## Skyrmion velocity under adiabatic and non-adiabatic spin-transfer torque

A current in a ferromagnetic metal film can push a skyrmion along the electron flow and also sideways. Both velocity components follow from projecting the equation of motion of the magnetisation onto a rigid translation of the texture.

### Premises and conventions

The film fills the $xy$ plane and has thickness $\ell$. Its magnetisation is $M_s\mathbf m(x,y,t)$ with $|\mathbf m|=1$, uniform across the thickness. The axes are right-handed, and far from the skyrmion $\mathbf m$ tends to $+\hat{\mathbf z}$ fast enough for the integrals below to converge. Repeated indices $i,j\in\{x,y\}$ are summed, and $\epsilon_{xy}=-\epsilon_{yx}=1$.

**Adiabatic torque.** Let the electrons flow along the unit vector $\hat{\mathbf e}$, opposite to the conventional current, whose density has magnitude $J$. Each electron carries a moment $\mu_B$. The polarisation $P$ is the share of the current carried by electrons with moment along $\mathbf m$, minus the share carried by those with moment against $\mathbf m$. If the moments follow $\mathbf m$, the flux of moment along $\hat{\mathbf e}$ is $(\mu_BPJ/e)\,\mathbf m$. With uniform $P$ and $J$, a stationary conduction-electron moment and no other sink, the local magnetisation gains what this flux loses:

$$
M_s\,\partial_t\mathbf m\big|_{\rm ad}=-\frac{\mu_BPJ}{e}(\hat{\mathbf e}\cdot\nabla)\mathbf m .
$$

This transfer assumes the same gyromagnetic ratio for conduction electrons and local moments. It defines the spin drift velocity

$$
\mathbf u=\frac{\mu_BPJ}{eM_s}\,\hat{\mathbf e}. \tag{1}
$$

**Equation of motion.** Damping has the Gilbert form with coefficient $\alpha\ge 0$, and the non-adiabatic torque is taken as $\beta\,\mathbf m\times(\mathbf u\cdot\nabla)\mathbf m$. With $\gamma>0$,

$$
\partial_t\mathbf m=-\gamma\,\mathbf m\times\mathbf B+\alpha\,\mathbf m\times\partial_t\mathbf m-(\mathbf u\cdot\nabla)\mathbf m+\beta\,\mathbf m\times(\mathbf u\cdot\nabla)\mathbf m . \tag{2}
$$

The effective field is $\mathbf B=-(M_s\ell)^{-1}\,\delta E/\delta\mathbf m$, where $E$ is the magnetic energy.

**Rigid motion.** The texture moves at constant velocity without changing shape:

$$
\mathbf m(\mathbf r,t)=\mathbf m_0(\mathbf r-\mathbf X(t)),\qquad \dot{\mathbf X}=\mathbf v,\qquad \partial_t\mathbf m=-(\mathbf v\cdot\nabla)\mathbf m .
$$

The film is unbounded and homogeneous, so $E$ does not depend on $\mathbf X$.

### Projection onto translations

Insert the rigid motion into (2) and collect the terms:

$$
\big((\mathbf u-\mathbf v)\cdot\nabla\big)\mathbf m=-\gamma\,\mathbf m\times\mathbf B+\mathbf m\times\big((\beta\mathbf u-\alpha\mathbf v)\cdot\nabla\big)\mathbf m .
$$

Take the cross product with $\mathbf m$ from the left. For any vector $\mathbf a$, $\mathbf m\times(\mathbf m\times\mathbf a)=\mathbf m(\mathbf m\cdot\mathbf a)-\mathbf a$. Since $|\mathbf m|=1$, each derivative satisfies $\mathbf m\cdot\partial_j\mathbf m=0$. Hence

$$
(u_j-v_j)\,\mathbf m\times\partial_j\mathbf m=\gamma\big[\mathbf B-\mathbf m(\mathbf m\cdot\mathbf B)\big]-(\beta u_j-\alpha v_j)\,\partial_j\mathbf m .
$$

Now take the scalar product with $\partial_i\mathbf m$. The term along $\mathbf m$ drops out, and the triple product obeys

$$
\partial_i\mathbf m\cdot(\mathbf m\times\partial_j\mathbf m)=-\mathbf m\cdot(\partial_i\mathbf m\times\partial_j\mathbf m).
$$

Integration over the plane gives

$$
-(u_j-v_j)\int\mathbf m\cdot(\partial_i\mathbf m\times\partial_j\mathbf m)\,d^2r
=\gamma\int\mathbf B\cdot\partial_i\mathbf m\,d^2r-(\beta u_j-\alpha v_j)\int\partial_i\mathbf m\cdot\partial_j\mathbf m\,d^2r . \tag{3}
$$

The field integral vanishes. Because $E$ is independent of $\mathbf X$, the chain rule yields

$$
0=\frac{\partial E}{\partial X_i}=-\int\frac{\delta E}{\delta\mathbf m}\cdot\partial_i\mathbf m\,d^2r=M_s\ell\int\mathbf B\cdot\partial_i\mathbf m\,d^2r .
$$

Two integrals of the texture remain. The first is antisymmetric in $i,j$ and defines the topological charge $Q$:

$$
\int\mathbf m\cdot(\partial_i\mathbf m\times\partial_j\mathbf m)\,d^2r=g\,\epsilon_{ij},\qquad g=4\pi Q .
$$

The second is symmetric. For the axially symmetric textures treated here it is isotropic, as the next section shows:

$$
\int\partial_i\mathbf m\cdot\partial_j\mathbf m\,d^2r=d\,\delta_{ij}.
$$

Equation (3) becomes the force balance

$$
g\,\epsilon_{ij}(u_j-v_j)=d\,(\beta u_i-\alpha v_i). \tag{4}
$$

### The two integrals for an axially symmetric skyrmion

In polar coordinates $(r,\varphi)$ centred on the skyrmion, write

$$
\mathbf m=(\sin\Theta\cos\Phi,\ \sin\Theta\sin\Phi,\ \cos\Theta),\qquad \Theta=\Theta(r),\quad \Phi=\varphi+\eta ,
$$

with constant $\eta$. The core points down and the surroundings up, so $\Theta(0)=\pi$ and $\Theta(\infty)=0$. The solid-angle density is $\mathbf m\cdot(\partial_x\mathbf m\times\partial_y\mathbf m)=\sin\Theta\,\Theta'/r$, which gives

$$
Q=\frac{1}{4\pi}\int_0^{2\pi}\!d\varphi\int_0^\infty\sin\Theta\,\Theta'\,dr=\frac{\cos\Theta(0)-\cos\Theta(\infty)}{2}=-1 .
$$

The radial and azimuthal derivatives of $\mathbf m$ are orthogonal, with lengths $|\Theta'|$ and $\sin\Theta/r$. Therefore

$$
\partial_i\mathbf m\cdot\partial_j\mathbf m=\Theta'^2\,\hat r_i\hat r_j+\frac{\sin^2\Theta}{r^2}\,\hat\varphi_i\hat\varphi_j .
$$

Integrating either $\hat r_i\hat r_j$ or $\hat\varphi_i\hat\varphi_j$ over $\varphi$ gives $\pi\delta_{ij}$. This proves the isotropy and yields

$$
d=\pi\int_0^\infty\left(\Theta'^2+\frac{\sin^2\Theta}{r^2}\right)r\,dr . \tag{5}
$$

The integral $d$ is dimensionless and bounded from below by $|g|$:

$$
d=\tfrac12\int\big(|\partial_x\mathbf m|^2+|\partial_y\mathbf m|^2\big)d^2r\ \ge\int|\partial_x\mathbf m|\,|\partial_y\mathbf m|\,d^2r\ \ge\ |g| . \tag{6}
$$

The first inequality is that of the arithmetic and geometric means. The second holds because a triple product containing a unit vector cannot exceed the product of the other two lengths.

### Solution for the velocity

Let $\mathbf u=u\hat{\mathbf x}$ with $u>0$. The $x$ and $y$ components of (4) are

$$
-g v_y=d(\beta u-\alpha v_x),\qquad -g(u-v_x)=-\alpha d\,v_y .
$$

Rearranged as a linear system, they read

$$
\begin{pmatrix}\alpha d&-g\\ g&\alpha d\end{pmatrix}\begin{pmatrix}v_x\\v_y\end{pmatrix}=u\begin{pmatrix}\beta d\\ g\end{pmatrix}.
$$

The determinant $g^2+\alpha^2d^2$ is positive for $Q\ne0$. Cramer's rule gives

$$
\boxed{\,v_x=u\,\frac{g^2+\alpha\beta d^2}{g^2+\alpha^2d^2},\qquad v_y=u\,\frac{(\alpha-\beta)\,g\,d}{g^2+\alpha^2d^2}\,} \tag{7}
$$

The transverse speed is $|v_y|=u|(\alpha-\beta)gd|/(g^2+\alpha^2d^2)$. For $\alpha>\beta$ the sign of $v_y$ is that of $Q$, so textures of opposite charge are deflected to opposite sides. For $\beta=\alpha$ equation (7) reduces to $\mathbf v=\mathbf u$, and the texture drifts with the spin current without deflection.

### Purely adiabatic torque

For $\beta=0$ the velocity is

$$
v_x=\frac{u\,g^2}{g^2+\alpha^2d^2},\qquad v_y=\frac{u\,\alpha gd}{g^2+\alpha^2d^2}. \tag{8}
$$

The angle $\theta$ between $\mathbf v$ and $\mathbf u$, counted as positive on either side, follows from the ratio of the components:

$$
\tan\theta=\frac{|v_y|}{v_x}=\frac{\alpha d}{|g|}\ \ge\ \alpha , \tag{9}
$$

where the inequality uses (6). Squaring and adding the components gives

$$
v_x^2+v_y^2=\frac{u^2g^2}{g^2+\alpha^2d^2}=u\,v_x ,
$$

which is equivalent to $\mathbf v\cdot(\mathbf u-\mathbf v)=0$. The speed is thus $|\mathbf v|=u\cos\theta$. As $\alpha d/|g|$ varies, the tip of $\mathbf v$ moves on a circle with diameter $\mathbf u$.

The circle also limits the transverse speed. With $q=\alpha d/|g|$,

$$
\frac12-\frac{|v_y|}{u}=\frac12-\frac{q}{1+q^2}=\frac{(1-q)^2}{2(1+q^2)}\ge0 ,
$$

so the transverse speed is at most $u/2$, a value reached at $q=1$.

The limit on the transverse speed follows from the two components in (8), plotted here in units of $u$ against $q$ for $\beta=0$. The transverse speed rises to its maximum at $q=1$, where it equals $v_x$, and then falls, while $v_x$ decreases throughout. Beyond the crossing the skyrmion moves more sideways than forwards.

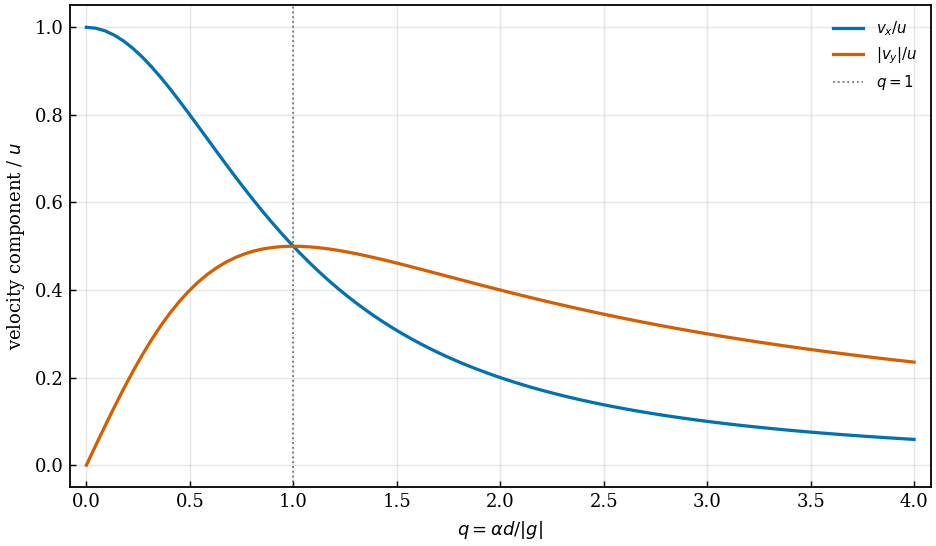

The topological charge is essential to this motion. If $g=0$ while $\alpha d>0$, the linear system gives $v_x=\beta u/\alpha$ and $v_y=0$. At $\beta=0$ such a rigid texture stands still, whereas a skyrmion moves according to (8).

### Numerical illustration: a model Co film with $\beta=0$

Consider a model Co film with assumed magnetisation $M_s=$ 1.4 × 10⁶ A/m, assumed polarisation $P=$ 0.5 and assumed damping $\alpha=$ 0.1. The current density has magnitude $J=$ 5 × 10¹¹ A/m², with the electrons flowing along $+x$. Equation (1) gives

$$
u=\frac{\mu_BPJ}{eM_s},
$$

that is, $u=$ 10.3 m/s.

The moving skyrmion is assigned the model profile

$$
\Theta(r)=2\arctan\frac{\sinh(R/w)}{\sinh(r/w)},
$$

with assumed radius $R=$ 20 nm and assumed wall width parameter $w=$ 5 nm. It satisfies $\Theta(0)=\pi$, $\Theta(R)=\pi/2$ and $\Theta(\infty)=0$, so $Q=-1$ and $g=-4\pi$. With $s=r/w$ and $S=\sinh(R/w)$, differentiation and the double-angle formula give

$$
\frac{d\Theta}{ds}=-\frac{2S\cosh s}{\sinh^2s+S^2},\qquad \sin\Theta=\frac{2S\sinh s}{\sinh^2s+S^2}.
$$

Equation (5) then becomes

$$
d=4\pi S^2\int_0^\infty\frac{s\cosh^2s+s^{-1}\sinh^2s}{(\sinh^2s+S^2)^2}\,ds .
$$

Numerical integration yields $d=$ 26.9, compared with $|g|=$ 12.6, in accord with the bound (6). Equations (8) and (9) give the motion:

| Quantity | Value |
|---|---|
| Velocity along the electron flow, $v_x$ | 9.88 m/s |
| Transverse speed, $\lvert v_y\rvert$ | 2.11 m/s |
| Total speed, $\lvert\mathbf v\rvert$ | 10.1 m/s |
| Deflection angle, $\theta$ | 12.1° |

Since $g<0$ and $\alpha>0$, the deflection points toward $-y$. While the skyrmion advances 500 nm along the electron flow, it moves sideways by $(\alpha d/|g|)$ times that distance, which is 107 nm in this model film.